\section*{Johnson's gauge-invariant alloy cross potential}

\subsection*{Premises}

In the embedded-atom model of an alloy of two elements $A$ and $B$, atoms $i$ of species $t_i$ at mutual distances $r_{ij}$ have the energy
\begin{equation}\label{eq:eam}
E=\sum_i F_{t_i}(\rho_i)+\frac12\sum_i\sum_{j\ne i}\phi_{t_it_j}(r_{ij}),
\qquad
\rho_i=\sum_{j\ne i}f_{t_j}(r_{ij}).
\end{equation}
Here $F_a$ is the embedding function of species $a$, $f_a$ is the dimensionless density that an atom of species $a$ contributes at its neighbours, and $\phi_{ab}=\phi_{ba}$ is a pair function. The premises are the following.
\begin{enumerate}
\item The density that an atom contributes depends on its own species and on the distance, and not on the species of the receiving atom.
\item There is a common cutoff $r_c$. Both densities are positive for $0<r<r_c$, and all densities and pair functions vanish for $r\ge r_c$. Formulas that contain a ratio of densities refer to $r<r_c$.
\item Each $F_a$ is twice differentiable for $\rho>0$, and $F_a(0)=0$, so that separated atoms have zero energy.
\end{enumerate}

A pure element is described by the triple $(F_a,f_a,\phi_{aa})$. Two operations change the triple without changing the energy of any configuration of that element. The first is the \emph{gauge transformation}
\begin{equation}\label{eq:gauge}
F_a(\rho)\to F_a(\rho)+k_a\rho,\qquad
\phi_{aa}(r)\to\phi_{aa}(r)-2k_af_a(r),
\end{equation}
with $f_a$ unchanged and $k_a$ an arbitrary constant energy. The second is a change of the \emph{density scale} $s_a>0$ in
\begin{equation}\label{eq:scale}
f_a(r)=s_a\,g_a(r),\qquad F_a(\rho)=U_a(\rho/s_a),
\end{equation}
with $g_a$, $U_a$ and $\phi_{aa}$ held fixed. The alloy needs one function beyond the two triples, the cross potential $\phi_{AB}$.

\subsection*{Statement}

\textbf{1. Transformation law.} Let the two elements be transformed by \eqref{eq:gauge} with independent constants $k_A$ and $k_B$. The energy of every alloy configuration is unchanged if and only if
\begin{equation}\label{eq:law}
\phi_{AB}(r)\to\phi_{AB}(r)-k_Af_B(r)-k_Bf_A(r).
\end{equation}

\textbf{2. Johnson's cross potential.} The function
\begin{equation}\label{eq:johnson}
\phi_{AB}(r)=\frac12\left[\frac{f_B(r)}{f_A(r)}\,\phi_{AA}(r)+\frac{f_A(r)}{f_B(r)}\,\phi_{BB}(r)\right]
\end{equation}
obeys \eqref{eq:law}. It is the unique combination $w_A\phi_{AA}+w_B\phi_{BB}$, with weights determined by the densities alone, that does so for all $k_A$ and $k_B$.

\textbf{3. The scale ratio is physical.} With \eqref{eq:johnson}, alloy energies depend on the two density scales through the single ratio
\begin{equation}\label{eq:lambda}
\lambda=s_B/s_A .
\end{equation}
If $F_A''>0$, a change of $\lambda$ changes alloy energies in a way that no redefinition of $\phi_{AB}$ can undo.

\textbf{4. Dilute heat of solution.} Let each pure element form a static Bravais lattice at its equilibrium spacing. Let $r_j$ be the distances from one site to the other sites in pure $A$, let $r'_l$ be those in pure $B$, and put $\bar\rho_A=\sum_jf_A(r_j)$ and $\bar\rho_B=\sum_lf_B(r'_l)$. The heat of solution of one substitutional $B$ atom in $A$, with all atoms held on the sites of the host lattice, is $\Delta H=H_1+H_2+H_3$, where
\begin{equation}\label{eq:heat}
\begin{aligned}
H_1&=F_B(\bar\rho_A)-F_B(\bar\rho_B),\\
H_2&=\sum_j\Big[F_A\big(\bar\rho_A+f_B(r_j)-f_A(r_j)\big)-F_A(\bar\rho_A)\Big],\\
H_3&=\sum_j\Big[\phi_{AB}(r_j)-\tfrac12\phi_{AA}(r_j)\Big]-\tfrac12\sum_l\phi_{BB}(r'_l).
\end{aligned}
\end{equation}
With \eqref{eq:johnson}, $\Delta H$ is independent of $k_A$ and $k_B$. It varies with the scale ratio according to
\begin{equation}\label{eq:slope}
\begin{aligned}
\frac{d\,\Delta H}{d\ln\lambda}={}&-\bar\rho_AF_B'(\bar\rho_A)+\sum_jf_B\,F_A'(\bar\rho_A+f_B-f_A)\\
&+\frac12\sum_j\left[\frac{f_B}{f_A}\phi_{AA}-\frac{f_A}{f_B}\phi_{BB}\right],
\end{aligned}
\end{equation}
where the sums run over $r_j<r_c$ and the radial functions are taken at $r_j$.

\subsection*{Proof of the transformation law}

Add $k_a\rho$ to each embedding function. The densities $\rho_i$ do not change, so the embedding part of \eqref{eq:eam} changes by
\begin{equation}\label{eq:linear}
\begin{aligned}
\sum_ik_{t_i}\rho_i&=\sum_i\sum_{j\ne i}k_{t_i}f_{t_j}(r_{ij})\\
&=\frac12\sum_i\sum_{j\ne i}\big[k_{t_i}f_{t_j}(r_{ij})+k_{t_j}f_{t_i}(r_{ij})\big].
\end{aligned}
\end{equation}
The second line follows by exchanging the summation labels $i$ and $j$ in one half of the sum and using $r_{ij}=r_{ji}$. A term of the embedding function that is linear in the density is therefore a sum of pair terms.

Let the pair functions change at the same time by amounts $\delta\phi_{ab}$. The total change of energy is
\begin{equation}\label{eq:dE}
\delta E=\frac12\sum_i\sum_{j\ne i}\big[\delta\phi_{t_it_j}+k_{t_i}f_{t_j}+k_{t_j}f_{t_i}\big]_{r=r_{ij}} .
\end{equation}
For two atoms of the same species $a$ the bracket is $\delta\phi_{aa}+2k_af_a$, which vanishes by \eqref{eq:gauge}. This proves that a gauge transformation leaves the energy of a pure element unchanged. In an alloy the unlike pairs remain. Each occurs twice in the double sum, so
\begin{equation}\label{eq:residual}
\delta E=\sum_{AB\ \mathrm{pairs}}R(r_{ij}),\qquad
R=\delta\phi_{AB}+k_Af_B+k_Bf_A ,
\end{equation}
with each unlike pair counted once.

If \eqref{eq:law} holds, then $R=0$ and $\delta E=0$ for every configuration, which proves sufficiency. For necessity, take a single $AB$ dimer of length $r$. Its energy changes by $R(r)$, and invariance at every $r$ requires $R(r)=0$ at every $r$, which is \eqref{eq:law}. Since the energy is then unchanged as a function of all the coordinates, so are the forces, the relaxed structures and their energies.

\subsection*{Construction of the cross potential}

Seek a rule of the form
\begin{equation}\label{eq:ansatz}
\phi_{AB}(r)=w_A(r)\,\phi_{AA}(r)+w_B(r)\,\phi_{BB}(r),
\end{equation}
with weights determined by $f_A$ and $f_B$. A gauge transformation leaves the densities unchanged, and hence also the weights. Applying the rule to the transformed elemental functions gives
\begin{equation}
\delta\phi_{AB}=-2k_Aw_Af_A-2k_Bw_Bf_B ,
\end{equation}
and the residual in \eqref{eq:residual} becomes
\begin{equation}\label{eq:weights}
R=k_A\,(f_B-2w_Af_A)+k_B\,(f_A-2w_Bf_B).
\end{equation}
The constants $k_A$ and $k_B$ are independent, so $R$ vanishes for all their values if and only if both parentheses vanish. The densities are positive below the cutoff, and the solution is
\begin{equation}
w_A=\frac{f_B}{2f_A},\qquad w_B=\frac{f_A}{2f_B}.
\end{equation}
This is \eqref{eq:johnson}, and it proves both the transformation property and uniqueness within the form \eqref{eq:ansatz}. Dividing by $f_Af_B$ puts the result in the symmetric form
\begin{equation}
\frac{\phi_{AB}}{f_Af_B}=\frac12\left[\frac{\phi_{AA}}{f_A^2}+\frac{\phi_{BB}}{f_B^2}\right].
\end{equation}
If the two triples coincide, \eqref{eq:johnson} gives $\phi_{AB}=\phi_{AA}$, and the alloy has the energy of the pure element. By the transformation law, the alloy still has the energy of the pure element when the two copies are written in different gauges.

The restriction to the form \eqref{eq:ansatz} is needed for uniqueness. The difference of two rules that both obey \eqref{eq:law} is unchanged by gauge transformations. Conversely, adding to \eqref{eq:johnson} any gauge-independent function of $r$ that vanishes beyond the cutoff gives another rule that obeys \eqref{eq:law}.

The arithmetic mean $\phi_{AB}=\tfrac12(\phi_{AA}+\phi_{BB})$ has $w_A=w_B=\tfrac12$. For it, \eqref{eq:weights} gives
\begin{equation}\label{eq:mean}
R=(k_A-k_B)(f_B-f_A).
\end{equation}
When $k_A\ne k_B$ and the densities differ, this rule assigns different alloy energies to two descriptions of the same pure elements.

\subsection*{The ratio of the density scales}

Insert \eqref{eq:scale} in \eqref{eq:eam}. The embedding energy of atom $i$ is
\begin{equation}\label{eq:embed}
F_{t_i}(\rho_i)=U_{t_i}\Big(\sum_{j\ne i}\frac{s_{t_j}}{s_{t_i}}\,g_{t_j}(r_{ij})\Big).
\end{equation}
In a pure element every factor $s_{t_j}/s_{t_i}$ equals one, so its energy does not depend on its scale. In an alloy the factor is $\lambda$ for a $B$ neighbour of an $A$ atom and $1/\lambda$ for an $A$ neighbour of a $B$ atom. The cross potential \eqref{eq:johnson} contains the scales through $f_B/f_A=\lambda g_B/g_A$. A common rescaling of both densities thus leaves every energy unchanged, and $\lambda$ is the one scale parameter left. No fit to energies of the pure elements can determine it.

To see that $\lambda$ cannot be absorbed in the cross potential, choose $r$ with $r<r_c<2r$. Compare an $AB$ dimer of length $r$ with a straight chain $B$--$A$--$B$ that has two bonds of length $r$. The two $B$ atoms are out of range of each other, so
\begin{equation}
\begin{aligned}
E_{AB}&=F_A(f_B)+F_B(f_A)+\phi_{AB},\\
E_{BAB}&=F_A(2f_B)+2F_B(f_A)+2\phi_{AB}.
\end{aligned}
\end{equation}
The combination
\begin{equation}
T=E_{BAB}-2E_{AB}=U_A(2\lambda g_B)-2U_A(\lambda g_B)
\end{equation}
contains no pair function. Its derivative is
\begin{equation}
\frac{dT}{d\ln\lambda}=2\lambda g_B\,\big[U_A'(2\lambda g_B)-U_A'(\lambda g_B)\big].
\end{equation}
If $F_A''>0$, then $U_A'$ is strictly increasing and the derivative is positive. Different values of $\lambda$ then give different values of $T$, whatever $\phi_{AB}$ is chosen. This completes the proof of statement 3.

\subsection*{The dilute heat of solution}

The energies per atom of the pure crystals are
\begin{equation}\label{eq:pure}
e_A=F_A(\bar\rho_A)+\frac12\sum_j\phi_{AA}(r_j),\qquad
e_B=F_B(\bar\rho_B)+\frac12\sum_l\phi_{BB}(r'_l).
\end{equation}
Take a periodic cell of $N$ host sites with all periods longer than $2r_c$, so that no atom is within range of two images of the same site. Replace the atom at the origin by a $B$ atom, keep all positions fixed, and call the energy of the cell $E'$. The heat of solution is defined relative to the same atoms in their pure crystals,
\begin{equation}\label{eq:def}
\Delta H=E'-(N-1)e_A-e_B=(E'-Ne_A)+e_A-e_B ,
\end{equation}
so that a positive value means that dissolving the atom costs energy.

The replacement has three effects. First, the density at the origin is still $\bar\rho_A$, because it is supplied by the unchanged neighbours, but it is now the argument of $F_B$ instead of $F_A$. Second, the host atom at distance $r_j$ loses the contribution $f_A(r_j)$ and gains $f_B(r_j)$; the resulting changes of embedding energy add up to $H_2$. Third, each bond to the origin changes from $\phi_{AA}$ to $\phi_{AB}$. Hence
\begin{equation}
E'-Ne_A=F_B(\bar\rho_A)-F_A(\bar\rho_A)+H_2+\sum_j\big[\phi_{AB}(r_j)-\phi_{AA}(r_j)\big].
\end{equation}
On adding $e_A-e_B$ from \eqref{eq:pure}, the term $F_A(\bar\rho_A)$ and one half of the sum over $\phi_{AA}$ cancel. What remains is \eqref{eq:heat}.

Write $\sigma=\sum_jf_B(r_j)$. Under \eqref{eq:gauge} and \eqref{eq:law} the three terms change by
\begin{equation}\label{eq:shifts}
\begin{aligned}
\delta H_1&=k_B(\bar\rho_A-\bar\rho_B),\\
\delta H_2&=k_A(\sigma-\bar\rho_A),\\
\delta H_3&=-k_A\sigma-k_B\bar\rho_A+k_A\bar\rho_A+k_B\bar\rho_B .
\end{aligned}
\end{equation}
These changes add up to zero. The division of $\Delta H$ into embedding and pair contributions depends on the gauge, and the total does not.

To vary $\lambda$, hold $s_A$ fixed and vary $s_B$, so that $df_B/d\ln\lambda=f_B$. In $H_1$ the term $F_B(\bar\rho_B)$ belongs to the pure crystal and is constant, while $F_B(\bar\rho_A)=U_B(\bar\rho_A/s_B)$ has the derivative $-\bar\rho_AF_B'(\bar\rho_A)$. In $H_2$ the chain rule gives $f_BF_A'$ for each neighbour. In $H_3$ the two terms of \eqref{eq:johnson} are proportional to $\lambda$ and to $1/\lambda$, so the first is reproduced and the second changes sign. The sum of these three derivatives is \eqref{eq:slope}.

On an interval where \eqref{eq:slope} keeps one sign, $\Delta H$ and $\lambda$ determine each other. The heat of solution of $A$ in $B$ follows from \eqref{eq:heat} by exchanging the labels and contains the same $\lambda$. Once one of the two heats has fixed $\lambda$, the other has no free parameter left.

\subsection*{Nearest-neighbour face-centred cubic crystals}

Let both crystals be face-centred cubic, with nearest-neighbour distances $d_a$ such that $d_a<r_c<\sqrt2\,d_a$. Each sum then has 12 equal terms. With $x=f_B(d_A)/f_A(d_A)$ and the cross potential \eqref{eq:johnson},
\begin{equation}\label{eq:nn}
\begin{aligned}
H_2&=12\left[F_A\Big(\frac{11+x}{12}\,\bar\rho_A\Big)-F_A(\bar\rho_A)\right],\\
H_3&=6\left[(x-1)\,\phi_{AA}(d_A)+\frac{\phi_{BB}(d_A)}{x}-\phi_{BB}(d_B)\right].
\end{aligned}
\end{equation}
Let $e_a(d)=F_a\big(12f_a(d)\big)+6\phi_{aa}(d)$ be the energy per atom of a pure crystal at spacing $d$. For $x=1$ the term $H_2$ vanishes and $\bar\rho_A=12f_B(d_A)$, so that
\begin{equation}\label{eq:matched}
\Delta H\big|_{x=1}=e_B(d_A)-e_B(d_B).
\end{equation}
When the two densities match at the host spacing, the heat of solution equals the energy per atom needed to bring pure $B$ to that spacing.

For an explicit model, take below the cutoff
\begin{equation}\label{eq:model}
g_a=e^{-2q_au},\qquad \phi_{aa}=P_ae^{-p_au},\qquad U_a(y)=-Q_a\sqrt{y/12},
\end{equation}
with $u=r/d_a-1$ and positive constants $P_a$, $Q_a$, $p_a$, $q_a$. Since $g_a(d_a)=1$, the scale ratio is here $\lambda=\bar\rho_B/\bar\rho_A$. Dropping the species label, the energy per atom at spacing $r$ is $6Pe^{-pu}-Qe^{-qu}$.

The four constants follow from four conditions. The energy at $u=0$ is minus the cohesive energy $E_c$, and its first derivative vanishes there. With the atomic volume $\Omega=d^3/\sqrt2$, the bulk modulus $K=(C_{11}+2C_{12})/3$ is the second derivative with respect to $u$ divided by $9\Omega$. Thus
\begin{equation}\label{eq:fit}
E_c=Q-6P,\qquad 6Pp=Qq,\qquad 9\Omega K=6Pp^2-Qq^2=E_c\,pq .
\end{equation}

The fourth condition comes from $C_{12}-C_{44}$. Under a homogeneous Lagrangian strain $\epsilon_{\alpha\beta}$, a bond along the unit vector $n$ has the squared length $d^2(1+2n_\alpha\epsilon_{\alpha\beta}n_\beta)$, with repeated Cartesian indices summed. At zero stress the elastic constants are the second strain derivatives of the energy per atom, divided by $\Omega$. The terms that come from differentiating one bond twice are proportional to $n_\alpha n_\beta n_\gamma n_\delta$. They are symmetric in all four indices and contribute equally to $C_{12}=C_{xxyy}$ and $C_{44}=C_{xyxy}$. The remaining term is $F''$ times a product of two first derivatives of the density,
\begin{equation}
\frac{\partial\rho}{\partial\epsilon_{\alpha\beta}}=d\,f'(d)\sum_{\mathrm{bonds}}n_\alpha n_\beta=4d\,f'(d)\,\delta_{\alpha\beta},
\end{equation}
and it contributes to $C_{12}$ and not to $C_{44}$. With $F''=Q/(4\bar\rho^2)$, $\bar\rho=12s$ and $d\,f'(d)=-2qs$,
\begin{equation}\label{eq:cauchy}
\Omega\,(C_{12}-C_{44})=16\,F''\,[d\,f'(d)]^2=\frac{Qq^2}{9}.
\end{equation}
Define $\eta=(C_{12}-C_{44})/K$ and take it to be positive. Equation \eqref{eq:fit} gives $Q=E_c\,p/(p-q)$, and \eqref{eq:cauchy} then gives $\eta=q/(p-q)$. The solution is
\begin{equation}\label{eq:params}
P=\frac{\eta E_c}{6},\quad Q=(1+\eta)E_c,\quad
q^2=\frac{9\Omega K\eta}{(1+\eta)E_c},\quad p=\frac{1+\eta}{\eta}\,q .
\end{equation}

In this model $x=\lambda\,g_B(d_A)$. With $W=\phi_{BB}(d_A)$, the terms of the heat of solution are
\begin{equation}\label{eq:modelheat}
\begin{aligned}
H_1&=-Q_B\big(\lambda^{-1/2}-1\big),\\
H_2&=-12Q_A\left[\sqrt{\frac{11+x}{12}}-1\right],\\
H_3&=6\left[(x-1)P_A+\frac{W}{x}-P_B\right],
\end{aligned}
\end{equation}
and \eqref{eq:slope} becomes
\begin{equation}\label{eq:modelslope}
\frac{d\,\Delta H}{d\ln\lambda}=\frac{Q_B}{2\sqrt\lambda}-\frac{Q_Ax}{2}\sqrt{\frac{12}{11+x}}+6xP_A-\frac{6W}{x}.
\end{equation}

\subsection*{Numerical illustration: an Ag impurity in Ni}

Let $A$ be Ni and $B$ be Ag. The elastic constants in the table below are compiled room-temperature values listed by Blaschke. The assumed parameters are the spacings $d_A=0.25$ nm and $d_B=0.29$ nm, the cohesive energies of 4.5 eV for $A$ and 3.0 eV for $B$, and the cutoff $r_c=0.32$ nm, which lies between the first and second neighbour shells of both crystals. The results rest on these assumptions and on the forms \eqref{eq:model}, and so belong to the model and not to the real alloy. Equation \eqref{eq:params} gives the last four rows.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Ni ($A$) & Ag ($B$)\\
\hline
$C_{11}$ (GPa) & 248.1 & 123.99\\
$C_{12}$ (GPa) & 154.9 & 93.67\\
$C_{44}$ (GPa) & 124.2 & 46.12\\
$K$ (GPa) & 186.0 & 103.8\\
$\eta$ & 0.1651 & 0.4582\\
$P$ (eV) & 0.1238 & 0.2291\\
$Q$ (eV) & 5.243 & 4.375\\
$q$ & 1.906 & 3.245\\
$p$ & 13.45 & 10.33\\
\hline
\end{tabular}
\end{center}

At the host spacing, $g_B(d_A)=2.448$ and $W=0.9520$ eV. Equation \eqref{eq:modelheat} then gives the following energies, in eV. Every row describes the same two pure metals.

\begin{center}
\begin{tabular}{ccrrrr}
\hline
$\lambda$ & $x$ & $H_1$ & $H_2$ & $H_3$ & $\Delta H$\\
\hline
0.4 & 0.979 & $-2.542$ & $0.055$ & $4.444$ & $1.956$\\
0.6 & 1.469 & $-1.273$ & $-1.217$ & $2.863$ & $0.373$\\
0.8 & 1.958 & $-0.516$ & $-2.464$ & $2.254$ & $-0.726$\\
\hline
\end{tabular}
\end{center}

The first two terms of \eqref{eq:modelslope} decrease with $\lambda$ and the last two increase. Taking the first two at $\lambda=0.4$ and the last two at $\lambda=0.8$ therefore bounds the slope from above on this interval. The bound is $-0.57$ eV, so $\Delta H$ decreases strictly throughout the interval. The densities match at $\lambda=0.409$, where \eqref{eq:matched} gives $\Delta H=1.87$ eV, and $\Delta H$ changes sign at $\lambda=0.663$. An assumed target value $\Delta H=1.0$ eV is met at one point of the interval, $\lambda=0.508$, where $x=1.244$ and the slope is $-3.83$ eV.

Keep this $\lambda$, set $s_A=1$, and pass to the gauge in which each embedding function is stationary at the density of its own crystal. This requires $k_a=-F_a'(\bar\rho_a)=Q_a/(24s_a)$, that is, $k_A=0.218$ eV and $k_B=0.359$ eV. The next table gives the energies, in eV, in both gauges. Its last column is the heat of solution obtained when the arithmetic mean replaces \eqref{eq:johnson}.

\begin{center}
\begin{tabular}{lrrrrr}
\hline
Gauge & $H_1$ & $H_2$ & $H_3$ & $\Delta H$ & $\Delta H$ (mean)\\
\hline
original & $-1.762$ & $-0.637$ & $3.398$ & $1.000$ & $1.939$\\
stationary & $0.355$ & $0.003$ & $0.642$ & $1.000$ & $1.529$\\
\hline
\end{tabular}
\end{center}

With the arithmetic mean, the 12 unlike bonds each contribute the residual \eqref{eq:mean}, and the heat of solution shifts by $\tfrac12(Q_A-Q_B/\lambda)(x-1)=-0.411$ eV although neither pure metal has changed. With Johnson's cross potential the three contributions shift according to \eqref{eq:shifts}, and their sum stays at 1.0 eV.

How much does the heat of solution depend on the scale ratio, and how much on the gauge? The figure shows $\Delta H$ against $\lambda$ for the same two model metals: Johnson's cross potential gives one falling curve in every gauge, which meets the assumed target at $\lambda=0.508$, while the arithmetic mean gives different curves in the original gauge and in the stationary gauge, the latter taken with $k_B=Q_B/(24\lambda)$ at each $\lambda$. All three curves meet at $\lambda=0.409$, where the densities match at the host spacing, so that \eqref{eq:johnson} reduces to the mean and the residual \eqref{eq:mean} vanishes.

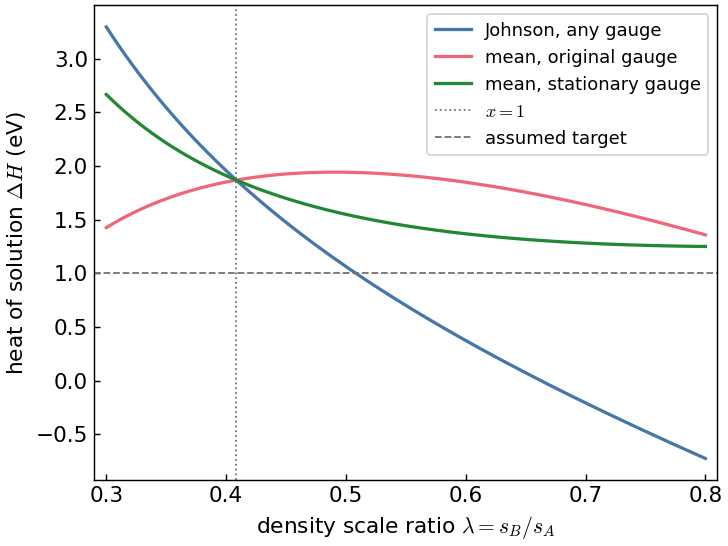

